Dear colleague,

The force at which a simulated Ce–O–Si bridge breaks depends on how fast the abrasive is pulled. For one bond whose escape rate grows exponentially with force, raising the pulling speed from V2 to V1 raises the most probable breaking force by (kB T/x) ln(V1/V2), provided that both speeds exceed a threshold found below. Here is the derivation, followed by the correction for a simulation at 100 m/s.

1. PREMISES AND SYMBOLS

(a) The bridge between the abrasive grain and the silica surface is treated as a single bond. It is intact and unloaded at time t = 0, and once broken it does not form again.

(b) The grain is pulled through a linear spring of stiffness Ks whose far end moves at constant speed V. The bridge and its surroundings stretch linearly with stiffness Kb. Inertia and drag are left out, so the same tensile force F acts in both springs. Their extensions add up to the distance travelled:

F/Ks + F/Kb = V t.

With 1/K = 1/Ks + 1/Kb this becomes

F = K V t. (1)

K is thus the stiffness of the whole loading path, and the force grows at the constant rate K V.

(c) An intact bond under force F breaks with probability k(F) dt in the next short time dt, where

k(F) = k0 exp(F x/(kB T)). (2)

Here k0 is the escape rate without load, kB is Boltzmann's constant and T the absolute temperature. The length x > 0 is the distance from the bound state to the top of the barrier, measured along the pull and taken as independent of F. The rate depends on the present force alone, not on how that force was reached.

(d) T, x and k0 are the same at all speeds compared.

Logarithms are natural. Two abbreviations keep the algebra short:

φ = kB T/x, a force;
a = k0 kB T/(K V x) = k0 φ/(K V), a pure number.

The time in which the load grows by φ is φ/(K V). So a is the unloaded escape rate multiplied by that time, and fast pulling means small a. I also write f = F/φ for the force in units of φ.

2. THE CHANCE THAT THE BOND IS STILL INTACT

Let S be the probability that the bond has survived until time t. Breaking in the next dt requires survival until t and then an escape, so S falls by k S dt:

dS/dt = −k(F(t)) S, with S = 1 at t = 0.

Dividing by S and integrating gives

ln S = −∫ k(F(t′)) dt′, from t′ = 0 to t.

By equation (1), dt′ = dF′/(K V). Inserting equation (2) turns the time integral into a force integral:

ln S = −(k0/(K V)) ∫ exp(F′/φ) dF′, from F′ = 0 to F.

The integral equals φ [exp(F/φ) − 1]. Hence

S(F) = exp{−a [exp(F/φ) − 1]}. (3)

At F = 0 this gives S = 1, and for growing F it tends to 0, so under these premises every bond eventually breaks.

3. THE MOST PROBABLE BREAKING FORCE

The probability of breaking between F and F + dF is the loss of survival in that interval. The density of breaking forces is therefore p(F) = −dS/dF. Differentiating equation (3) gives

p(F) = (k0/(K V)) exp{f − a [exp(f) − 1]}. (4)

The two terms in the exponent compete. The first describes the growing escape rate, the second the shrinking supply of intact bonds.

The logarithm rises and falls with its argument, so p and ln p peak at the same place. From equation (4),

d(ln p)/df = 1 − a exp(f),
d²(ln p)/df² = −a exp(f) < 0.

The slope decreases steadily, so ln p has at most one stationary point, and that point is a maximum. It lies at exp(f) = 1/a.

A breaking force in this experiment cannot be negative, so two cases arise.

If a < 1, then ln(1/a) is positive and the stationary point lies inside the allowed range. The most probable breaking force is

F* = φ ln(1/a) = (kB T/x) ln(K V x/(k0 kB T)). (5)

If a ≥ 1, the slope 1 − a exp(f) is negative for every f > 0. The density then falls from the start and its maximum lies at F* = 0.

The condition a < 1 is a condition on the speed. Define

V0 = k0 kB T/(K x), so that a = V0/V. (6)

Both cases then read

F* = φ ln(V/V0) for V > V0, and F* = 0 for V ≤ V0.

At or below V0 the density of breaking forces is greatest at zero force and falls from there. Above V0 the load outruns the spontaneous escape and the peak moves to positive force.

4. WHAT HAPPENS AT THE PEAK

Put exp(F*/φ) = 1/a into equation (2):

k(F*) = k0/a = K V x/(kB T). (7)

The right-hand side is also df/dt, the rate at which the load grows in units of φ. The peak therefore lies where the escape rate has caught up with the loading. A faster pull demands a faster escape, and by equation (2) a faster escape demands more force. Because the rate is exponential in force, the extra force is logarithmic in speed.

Equation (3) gives the survival probability at the same point:

S(F*) = exp(a − 1).

For a tending to 0 this tends to 1/e. The peak is thus not a force that every bond reaches, nor one that no bond exceeds.

5. CHANGING THE SPEED

Apply equation (5) at two speeds V1 > V2 > V0, with the same K:

F1* − F2* = φ ln(V1/V0) − φ ln(V2/V0).

The threshold V0 cancels, and with it k0 and K:

F1* − F2* = (kB T/x) ln(V1/V2). (8)

This is the force bias of the fast simulation. It is an additive force, not a fixed percentage. To carry a simulated peak force to the lower speed, subtract the right-hand side of equation (8).

Three consequences matter when you compare simulation with experiment.

First, if the loading stiffnesses differ, K does not cancel. Equation (5) then gives

F1* − F2* = (kB T/x) ln(K1 V1/(K2 V2)),

provided that each speed exceeds its own threshold. What must be matched is the loading rate K V, not the speed by itself.

Second, if the slower speed lies at or below V0 while V1 lies above it, then F2* = 0 and the difference is φ ln(V1/V0). For V2 < V0 this is less than φ ln(V1/V2), so equation (8) would then overcorrect.

Third, equation (8) can be turned round. Two sets of simulations with the same K, at speeds V1 and V2 above the threshold, determine the length

x = kB T ln(V1/V2)/(F1* − F2*).

You can therefore obtain the one bond parameter in the correction from the simulations themselves, without knowing k0.

6. THE REST OF THE DISTRIBUTION

A few runs will hardly trace out a peak, so you may prefer the median. Setting S = 1/2 in equation (3) gives a [exp(f) − 1] = ln 2, and the median force is

Fm = φ ln(1 + ln 2/a).

With a1 = V0/V1 and a2 = V0/V2, the difference of the medians is

Fm1 − Fm2 = φ ln(V1/V2) + φ ln[(a1 + ln 2)/(a2 + ln 2)].

For V1 > V2 > V0 we have a1 < a2, so the second term is negative and, by equation (8), the median moves less than the peak does. When a1 and a2 both tend to 0, the second term vanishes and equation (8) holds for medians as well.

The scatter follows from measuring force relative to the peak. Let y = f − ln(1/a), so that a exp(f) = exp(y). Equation (4) then gives the density of y as

exp(y − exp(y) + a), for y ≥ ln a. (9)

Speed enters this shape through a alone. As a tends to 0, the lower limit recedes to −∞ and the factor exp(a) tends to 1. The curve then keeps its shape and merely shifts along the force axis.

In that limit u = exp(y) has the density exp(−u) for u > 0. The mean of u^s is the gamma function Γ(1 + s), so ln Γ(1 + s) generates the cumulants of y = ln u. Its second derivative at s = 0 is π²/6, which is the variance of y. The standard deviation of the breaking force is therefore

σ = (π/√6) kB T/x. (10)

Dividing equation (8) by equation (10) gives the bias in units of the single-run scatter, (√6/π) ln(V1/V2). In this ratio even T and x have dropped out.

7. AN UPPER LIMIT ON THE SPEED

Equation (2) can be read as escape over a barrier of height E that the pull lowers by F x, with a constant attempt frequency ν:

k(F) = ν exp(−(E − F x)/(kB T)), so that k0 = ν exp(−E/(kB T)).

This reading requires a barrier to be left when the bond breaks. Comparing it with equation (7) at the peak gives

E − F* x = kB T ln(ν/k(F*)) = kB T ln(ν kB T/(K V x)). (11)

The remaining barrier is positive when

V < Vc, with Vc = ν kB T/(K x). (12)

Equations (6) and (12) together bracket the speeds for which the peak lies at a positive force and in front of a positive barrier: V0 < V < Vc. Their ratio is V0/Vc = exp(−E/(kB T)).

One can also ask how many bonds survive until the barrier has vanished, at F = E/x. Equation (3) contains a exp(E/(kB T)) = Vc/V there, and so

S(E/x) = exp(−(Vc − V0)/V). (13)

A small value of this probability means that nearly all breaking events take place while a barrier still exists. For a fast simulation this is the check to make before using equation (8).

8. ILLUSTRATION: A Ce–O–Si BRIDGE PULLED AT 100 m/s

Take T = 300 K, a simulated speed V1 = 100 m/s and a polishing speed V2 = 1 m/s. The bridge is a model with these assumed parameters: barrier E = 1.2 eV, length x = 0.05 nm, attempt frequency ν = 10¹³ 1/s and loading stiffness K = 0.5 N/m, the same at both speeds. The forces below belong to this model; they are not measured strengths of a Ce–O–Si bridge.

The force scale is φ = kB T/x = 0.0828 nN, and the unloaded escape rate is k0 = 6.93 × 10⁻⁸ 1/s.

Check the speed range first. The lower threshold is V0 = 1.15 × 10⁻¹⁷ m/s and the upper limit is Vc = 1660 m/s. Both speeds lie between them. At V1 the barrier left at the peak is 2.81 kB T, and the probability of surviving until the barrier vanishes is 6.38 × 10⁻⁸.

Equation (5) gives the peak forces:

at 100 m/s: F1* = 3.61 nN;
at 1 m/s: F2* = 3.23 nN.

Their difference agrees with equation (8):

(kB T/x) ln(V1/V2) = 0.381 nN.

The fast simulation thus puts the peak 11.8 percent above its value at the polishing speed. The scatter from equation (10) is σ = 0.106 nN, so the bias amounts to 3.59 standard deviations of a single run.

Compared with the pull at 1 m/s, the pull at 100 m/s shifts the whole density of breaking forces up by 0.381 nN and leaves its shape unchanged, so that the two curves overlap only in their tails. Plotted is p(F) from equation (4) at both speeds, with T = 300 K, E = 1.2 eV, x = 0.05 nm, ν = 10¹³ 1/s and K = 0.5 N/m held fixed; the vertical lines mark the peak forces F1* and F2*.

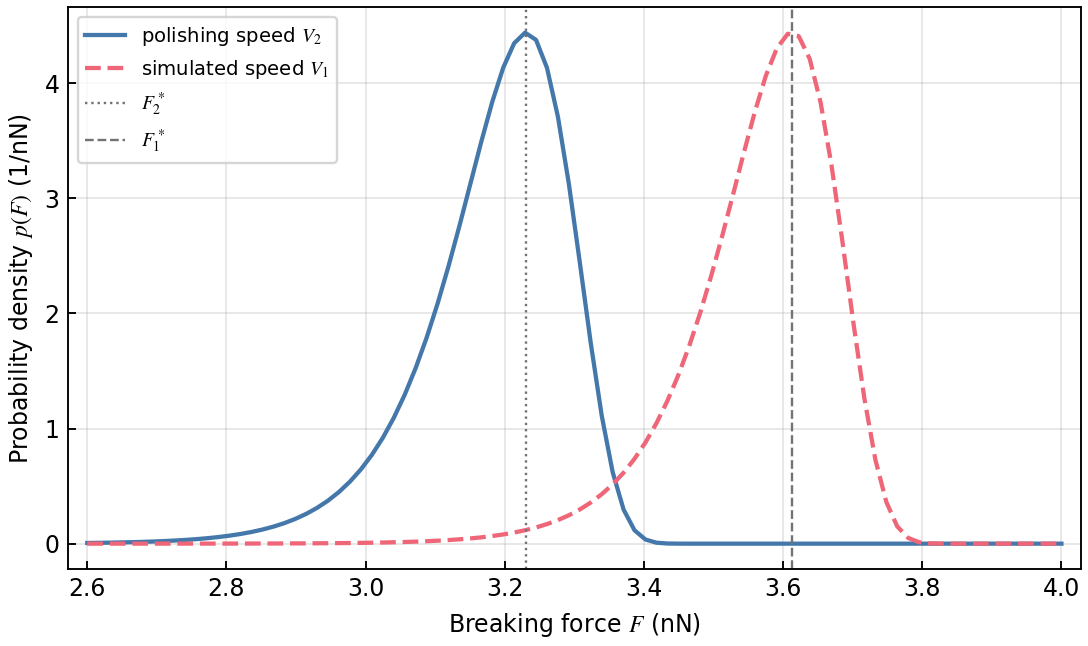

The error is larger if the simulated force is read as a rate. By equation (7), the escape rate at F1* exceeds that at F2* by the factor V1/V2 = 100. For this model bridge, subtract 0.381 nN from the simulated peak force before you compare it with a force at 1 m/s.